\section*{Porosity after porogen burnout in a clamped film}

\subsection*{1. Quantities and conventions}

A film of uniform thickness lies on a rigid, planar substrate. Follow one column of film material, with its sides normal to the substrate. Before burnout the column has base area $A_0$, thickness $h_0$ and volume $V_0=A_0h_0$. After burnout these are $A$, $h$ and $V=Ah$.

Three volumes enter: the skeleton volume $V_{\mathrm s}$, the initial porogen volume $V_{\mathrm g}$, and the final void volume $V_{\mathrm v}$. Void volume counts open and closed pores alike. Define
\begin{equation}
f_0=\frac{V_{\mathrm g}}{V_0},\qquad
s=\frac{h_0-h}{h_0},\qquad
p=\frac{V_{\mathrm v}}{V}.
\label{eq:def}
\end{equation}
Here $f_0$ is the porogen volume fraction, $s$ the fractional thickness shrinkage and $p$ the porosity. Two reference states are in use: $f_0$ and $s$ refer to the initial film, $p$ refers to the final film. Thinning counts as positive $s$. The ranges are $0\le f_0<1$ and $0\le s<1$.

\subsection*{2. Premises}

\begin{enumerate}
\item \textbf{Clamping.} Film material moves along the substrate normal. The column keeps its base area: $A=A_0$.
\item \textbf{Dense start.} The initial film consists of skeleton and porogen, without voids.
\item \textbf{Complete burnout.} All porogen leaves. The final film consists of skeleton and voids.
\item \textbf{Conserved skeleton.} The skeleton volume in the column is the same before and after burnout.
\end{enumerate}

\subsection*{3. Volume balance}

\textbf{Step 1: initial skeleton volume.} By premise 2 the two initial volumes fill the column, $V_{\mathrm s}+V_{\mathrm g}=V_0$. With $V_{\mathrm g}=f_0V_0$,
\begin{equation}
V_{\mathrm s}=(1-f_0)V_0=(1-f_0)A_0h_0.
\label{eq:initial}
\end{equation}

\textbf{Step 2: final total volume.} The definition of $s$ gives $h=(1-s)h_0$. Premise 1 gives $A=A_0$. Hence
\begin{equation}
V=A_0(1-s)h_0=(1-s)V_0.
\label{eq:total}
\end{equation}
The volume ratio therefore contains one factor $1-s$.

\textbf{Step 3: final skeleton volume.} By premise 3 skeleton and voids fill the final column. The skeleton occupies what the voids leave:
\begin{equation}
V_{\mathrm s}=V-V_{\mathrm v}=(1-p)V=(1-p)(1-s)V_0.
\label{eq:final}
\end{equation}

\textbf{Step 4: conservation.} By premise 4 the skeleton volumes in \eqref{eq:initial} and \eqref{eq:final} are equal. Dividing by $V_0>0$,
\begin{equation}
(1-p)(1-s)=1-f_0.
\label{eq:balance}
\end{equation}

\textbf{Step 5: solution.} Since $s<1$, division by $1-s$ is allowed:
\begin{equation}
\boxed{\,p=1-\frac{1-f_0}{1-s}=\frac{f_0-s}{1-s}\,}
\label{eq:result}
\end{equation}
The second form follows from the common denominator, $(1-s)-(1-f_0)=f_0-s$.

In terms of the two thicknesses, $1-s=h/h_0$, so
\begin{equation}
p=1-(1-f_0)\frac{h_0}{h}.
\label{eq:thickness}
\end{equation}

\subsection*{4. Reading the result}

\textbf{Limits.} For $s=0$ the voids replace the porogen one for one, and $p=f_0$. For $s=f_0$ the film has thinned by the full porogen volume, and $p=0$.

\textbf{Admissible shrinkage.} A void volume cannot be negative. The denominator in \eqref{eq:result} is positive, so $p\ge0$ requires
\begin{equation}
s\le f_0 .
\label{eq:range}
\end{equation}
Data with $s>f_0$ contradict at least one of the four premises.

\textbf{Porosity lost.} Subtract \eqref{eq:result} from $f_0$:
\begin{equation}
f_0-p=\frac{f_0(1-s)-(f_0-s)}{1-s}=\frac{s(1-f_0)}{1-s}\ge0 .
\label{eq:loss}
\end{equation}
The porosity is thus at most the initial porogen fraction, with equality at $s=0$.

\textbf{Why $f_0-s$ is not the porosity.} From \eqref{eq:total} and \eqref{eq:result},
\begin{equation}
\frac{V_{\mathrm v}}{V_0}=p(1-s)=f_0-s .
\label{eq:voidinitial}
\end{equation}
The difference $f_0-s$ is the final void volume per \emph{initial} film volume. Porosity refers to the smaller final volume. The discrepancy is
\begin{equation}
p-(f_0-s)=\frac{s(f_0-s)}{1-s},
\label{eq:discrepancy}
\end{equation}
which is positive for $0<s<f_0$.

\subsection*{5. Independence of the path}

The balance compares two end states. The order in which porogen leaves and the film thins does not enter. Two calculations show this consistency.

\textbf{Continuous collapse.} Choose a path that first empties the porogen volume at fixed thickness. The state is then $p=f_0$ at $h=h_0$. Now let the film thin. Conservation of skeleton at fixed base area means $\mathrm d[(1-p)h]=0$, or
\begin{equation}
\frac{\mathrm dp}{1-p}=\frac{\mathrm dh}{h}.
\label{eq:ode}
\end{equation}
Integrate from $(f_0,h_0)$ to $(p,h)$:
\begin{equation}
\ln\frac{1-f_0}{1-p}=\ln\frac{h}{h_0}=\ln(1-s).
\label{eq:log}
\end{equation}
Exponentiation returns \eqref{eq:balance}.

\textbf{Two anneals.} Let a first anneal shrink the film by $s_1$ relative to $h_0$. Let a second shrink it by $s_2$ relative to the thickness left by the first. The final thickness is $h=(1-s_2)(1-s_1)h_0$, so
\begin{equation}
1-s=(1-s_1)(1-s_2),\qquad s=s_1+s_2-s_1s_2 .
\label{eq:compose}
\end{equation}
This total $s$ belongs in \eqref{eq:result}. The plain sum $s_1+s_2$ overstates the shrinkage by $s_1s_2$. If porogen remains after the first anneal, the final formula is unchanged, provided that all of it has left after the second.

\subsection*{6. Films that are nonuniform in depth}

Let $Z$ be the initial height of a thin material slice, $0\le Z\le h_0$, and $z(Z)$ its final height. The local stretch is $\lambda(Z)=\mathrm dz/\mathrm dZ>0$. Let $f(Z)$ be the initial porogen fraction of the slice. Apply the four premises to each slice, with its skeleton staying in the slice.

The slice volume changes from $A_0\,\mathrm dZ$ to $A_0\lambda\,\mathrm dZ$. Equal skeleton volumes give
\begin{equation}
[1-p(Z)]\,\lambda(Z)=1-f(Z).
\label{eq:local}
\end{equation}
Integrate over $Z$. On the left, $\lambda\,\mathrm dZ=\mathrm dz$:
\begin{equation}
\int_0^{h}(1-p)\,\mathrm dz=\int_0^{h_0}(1-f)\,\mathrm dZ .
\label{eq:integrated}
\end{equation}
Define the averages
\begin{equation}
\bar p=\frac1h\int_0^h p\,\mathrm dz,\qquad
\bar f=\frac1{h_0}\int_0^{h_0}f\,\mathrm dZ .
\label{eq:averages}
\end{equation}
Then \eqref{eq:integrated} reads $(1-\bar p)h=(1-\bar f)h_0$, and
\begin{equation}
\bar p=1-\frac{1-\bar f}{1-s}.
\label{eq:meanresult}
\end{equation}
The result \eqref{eq:result} thus holds for the film averages, whatever the depth profiles of porogen and shrinkage.

The weight matters: $\bar p$ averages over final thickness. Suppose instead that equal weight goes to equal initial thickness, with $f=f_0$ uniform. Equation \eqref{eq:local} then yields
\begin{equation}
\frac1{h_0}\int_0^{h_0}p\,\mathrm dZ
=1-(1-f_0)\,\frac1{h_0}\int_0^{h_0}\frac{\mathrm dZ}{\lambda}
\le 1-\frac{1-f_0}{1-s}.
\label{eq:wrongweight}
\end{equation}
The inequality follows from the Cauchy--Schwarz inequality for $\sqrt\lambda$ and $1/\sqrt\lambda$, which states
\begin{equation}
h_0^2\le\int_0^{h_0}\lambda\,\mathrm dZ\int_0^{h_0}\frac{\mathrm dZ}{\lambda},
\qquad \int_0^{h_0}\lambda\,\mathrm dZ=h=(1-s)h_0 .
\label{eq:cauchy}
\end{equation}
Initial-thickness weighting therefore underestimates the porosity when $\lambda$ varies with depth.

\subsection*{7. Where each premise enters}

Relax all four premises at once. Let $a=A/A_0$ be the area ratio, $g_0$ the initial void fraction, $v$ the ratio of final to initial skeleton volume, and $r$ the ratio of final to initial porogen volume. The initial skeleton fraction is now $1-f_0-g_0$. The final condensed volume is $[v(1-f_0-g_0)+rf_0]V_0$, and the final total volume is $a(1-s)V_0$. Hence
\begin{equation}
p=1-\frac{v(1-f_0-g_0)+rf_0}{a(1-s)} .
\label{eq:general}
\end{equation}
The premises set $a=1$, $g_0=0$, $r=0$ and $v=1$, which restores \eqref{eq:result}. Relaxing one premise at a time, at fixed $f_0$ and $s$, gives:
\begin{itemize}
\item initial voids raise $p$ by $g_0/(1-s)$;
\item residual porogen lowers $p$ by $rf_0/(1-s)$;
\item skeleton densification, $v<1$, raises $p$ by $(1-v)(1-f_0)/(1-s)$;
\item equal fractional shrinkage along all three axes means $a=(1-s)^2$.
\end{itemize}
The last case describes a free body rather than a clamped film:
\begin{equation}
p_{\mathrm{free}}=1-\frac{1-f_0}{(1-s)^3}.
\label{eq:free}
\end{equation}
For $0<s<1$ one has $(1-s)^3<1-s$, hence $p_{\mathrm{free}}<p$. Equation \eqref{eq:free} requires $(1-s)^3\ge1-f_0$ for a nonnegative porosity.

\subsection*{8. Porogen specified by mass}

The fraction $f_0$ is a volume fraction. Suppose that the initial film is specified by its porogen mass fraction $w$. Let $\rho_{\mathrm g}$ and $\rho_{\mathrm s}$ be the densities of porogen and skeleton as they exist in that film. Per unit film mass, the porogen occupies $w/\rho_{\mathrm g}$ and the skeleton $(1-w)/\rho_{\mathrm s}$. By premise 2 these volumes fill the film, so
\begin{equation}
f_0=\frac{w/\rho_{\mathrm g}}{w/\rho_{\mathrm g}+(1-w)/\rho_{\mathrm s}} .
\label{eq:mass}
\end{equation}
For equal densities $f_0=w$. Otherwise \eqref{eq:mass} must precede \eqref{eq:result} for $0<w<1$.

\subsection*{9. Design and tolerance}

\textbf{Inverse.} For a target porosity $p$ and a known shrinkage $s$, expand \eqref{eq:balance}:
\begin{equation}
f_0=1-(1-p)(1-s)=p+s-ps .
\label{eq:inverse}
\end{equation}
This is the porogen loading that the target requires.

\textbf{Slopes.} Differentiate \eqref{eq:result}, with the other variable held fixed:
\begin{equation}
\frac{\partial p}{\partial f_0}=\frac1{1-s}>0,\qquad
\frac{\partial p}{\partial s}=-\frac{1-f_0}{(1-s)^2}<0 .
\label{eq:slopes}
\end{equation}
A small loading error is amplified by $1/(1-s)$.

\textbf{Bounds.} Let both inputs be known within $\pm\delta$, with the whole interval in the admissible range. The signs in \eqref{eq:slopes} place the extremes at opposite corners:
\begin{equation}
1-\frac{1-f_0+\delta}{1-s-\delta}\le p\le
1-\frac{1-f_0-\delta}{1-s+\delta}.
\label{eq:bounds}
\end{equation}
No linearisation is involved.

\subsection*{10. Illustration: block-copolymer-templated silica}

A clamped silica film contains a template volume fraction $f_0=$ 0.55 and shrinks in thickness by $s=$ 0.20. Its initial thickness is set at 200 nm. The four premises of Section 2 apply.

The final thickness is $(1-s)h_0=$ 160 nm. Expressed as equivalent thicknesses, volumes per base area, the column contains:
\begin{itemize}
\item skeleton, before and after: $(1-f_0)h_0=$ 90 nm;
\item template, before: $f_0h_0=$ 110 nm;
\item voids, after: $h-(1-f_0)h_0=$ 70 nm.
\end{itemize}
Of the vacated template thickness, 40 nm is lost to thinning and the rest remains as voids. The porosity is
\begin{equation}
p=1-\frac{1-f_0}{1-s}=0.4375.
\label{eq:number}
\end{equation}
The void thickness divided by the final thickness gives the same value. The initial thickness cancels.

The uncorrected difference $f_0-s$ would be 0.35, and the free-body formula \eqref{eq:free} would give 0.121. Both lie below the clamped-film porosity.

The three expressions agree at zero shrinkage and separate as the film thins, with the clamped-film porosity falling most slowly and the free-body value most steeply. They are plotted against $s$ at fixed $f_0=$ 0.55, and the vertical line marks the shrinkage $s=$ 0.20 of this film.

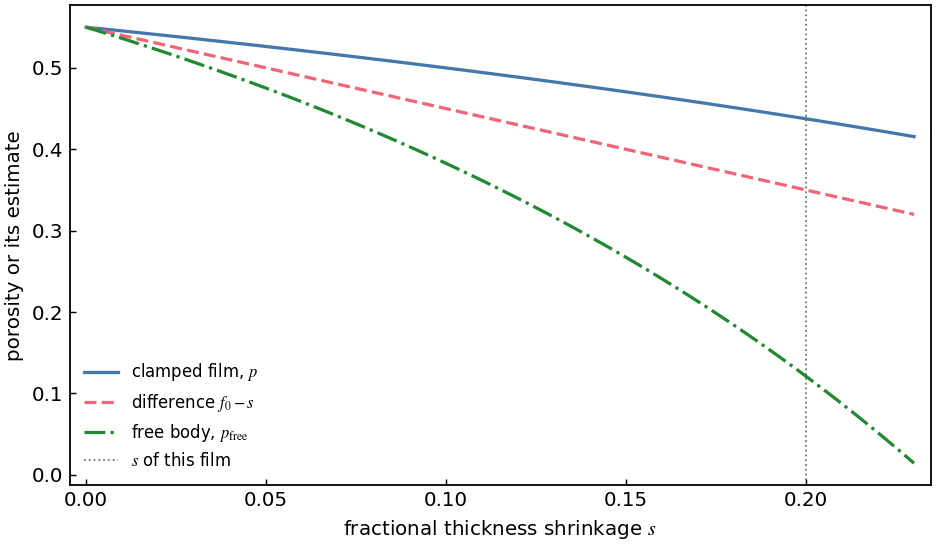

With a tolerance $\delta=$ 0.01 on both fractions, \eqref{eq:bounds} confines the porosity to the interval from 0.418 to 0.457. For the stated central values, the templated film has a porosity of 43.75\,\%.